## Which way does the current in a Cu/CuBr/graphite cell move?

My Cu/CuBr/graphite cell is at 600 K, with a layer 100 µm thick and graphite 0.4 V positive relative to copper. Copper exchanges Cu⁺ with the layer; graphite blocks ions. How does the steady current respond if I change one thing at a time?

1. Raise the voltage to 0.5 V.
2. Halve the thickness.
3. Heat to 660 K.
4. Replace copper by an alloy of copper activity $a=$ 0.5.

## Answer

**The law.** Treat CuBr as a model layer with a high, uniform density of mobile Cu⁺, nondegenerate carriers in local equilibrium, constant mobilities and no voltage loss at the contacts. Put copper at $x=0$ and graphite at $x=L$, and count $J$ positive from graphite to copper.

Blocking makes the steady ion flux zero, so the ions' electrochemical potential is uniform. Their chemical potential is uniform too, so the internal field vanishes. The voltage therefore appears as a drop in the electrons' chemical potential. With $v(x)$ the local voltage relative to copper,

$$J=\left(\sigma_n e^{-qv/kT}+\sigma_p e^{qv/kT}\right)\frac{dv}{dx},$$

where $\sigma_n,\sigma_p$ are the electron and hole conductivities at the copper face. Since $J$ is constant in $x$, integration across the layer gives

$$J=\frac{kT}{qL}\left[\sigma_n\left(1-e^{-qV/kT}\right)+\sigma_p\left(e^{qV/kT}-1\right)\right].$$

I assume $\sigma_n=$ 10⁻⁹ S/cm and $\sigma_p=$ 10⁻⁸ S/cm, unchanged by heating. Averaged over the layer, the hole current is then 2.29 × 10⁴ times the electron current under the starting conditions.

**Reasoning first**

1. **Voltage: up.** Once the growing exponential dominates, a decade of current takes $\ln 10\,kT/q=$ 119 mV. The proposed step is smaller, so expect less than a decade.
2. **Thickness: up, by a factor of 2.** The bracket does not contain $L$.
3. **Temperature: down.** Write the hole part as
$$J_p=\frac{\sigma_pV}{L}\int_0^1 e^{s\,qV/kT}\,ds.$$
Heating lowers the exponent at every $s>0$. The electron part has $e^{-s\,qV/kT}$ and rises, but with $\sigma_p>\sigma_n$ the hole part's fall is larger.
4. **Copper activity: up, by nearly $1/a$.** Equilibrium Cu ⇌ Cu⁺ + e⁻ at fixed ion chemical potential shifts the electrons' chemical potential by $kT\ln a$. Hence $\sigma_n\to a\sigma_n$ and $\sigma_p\to\sigma_p/a$, and holes dominate.

**Now the calculation**

| Condition | $J$ (A/m²) | Relative to start |
|---|---|---|
| Start | 1.18 | 1 |
| 0.5 V | 8.19 | 6.92 |
| Half thickness | 2.37 | 2.00 |
| 660 K | 0.644 | 0.544 |
| Activity 0.5 | 2.37 | 2.00 |

These are the model's currents. In the heating case, both conductivities would have to grow by a factor of 1.84 to keep $J$ unchanged; a larger common increase would reverse the sign of the response.

The plot below shows $J$ against voltage for the starting cell, for half the thickness and for 660 K, with pure copper and the assumed $\sigma_n$ and $\sigma_p$ held fixed. Halving the thickness lifts the whole curve by the same factor, whereas heating lowers it by a factor that grows with voltage.

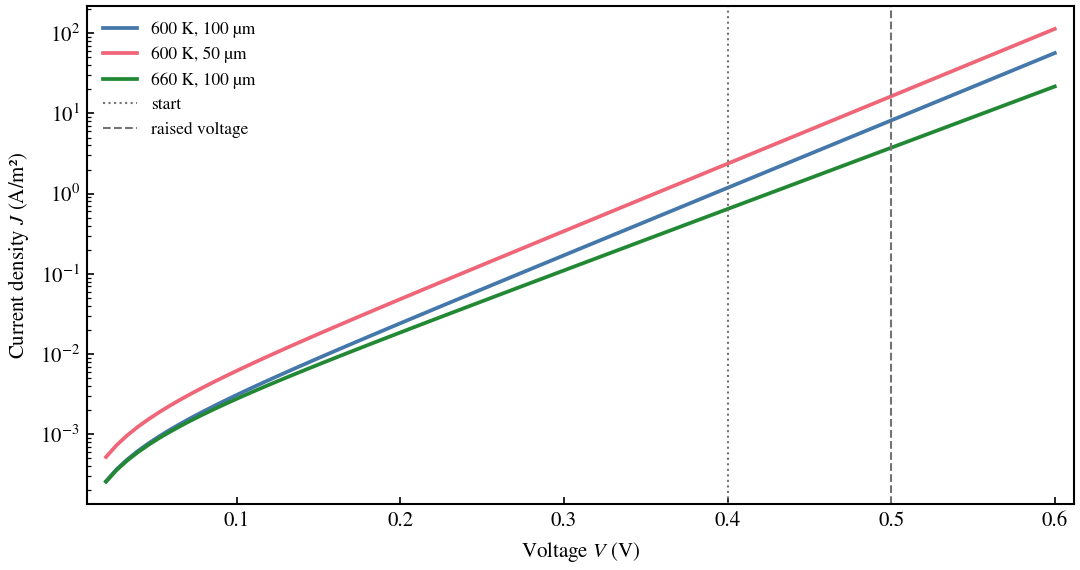

**Settling time.** Thickness also changes the wait for steady state. For a constant chemical diffusion coefficient $D$ and fixed compositions at both faces, the slowest deviation is $\sin(\pi x/L)\,e^{-t/\tau}$, with $\tau=L^2/(\pi^2D)$. For an assumed $D=$ 10⁻⁶ cm²/s, halving the thickness cuts $\tau$ from 10.1 s to 2.53 s: twice the current, in a quarter of the time.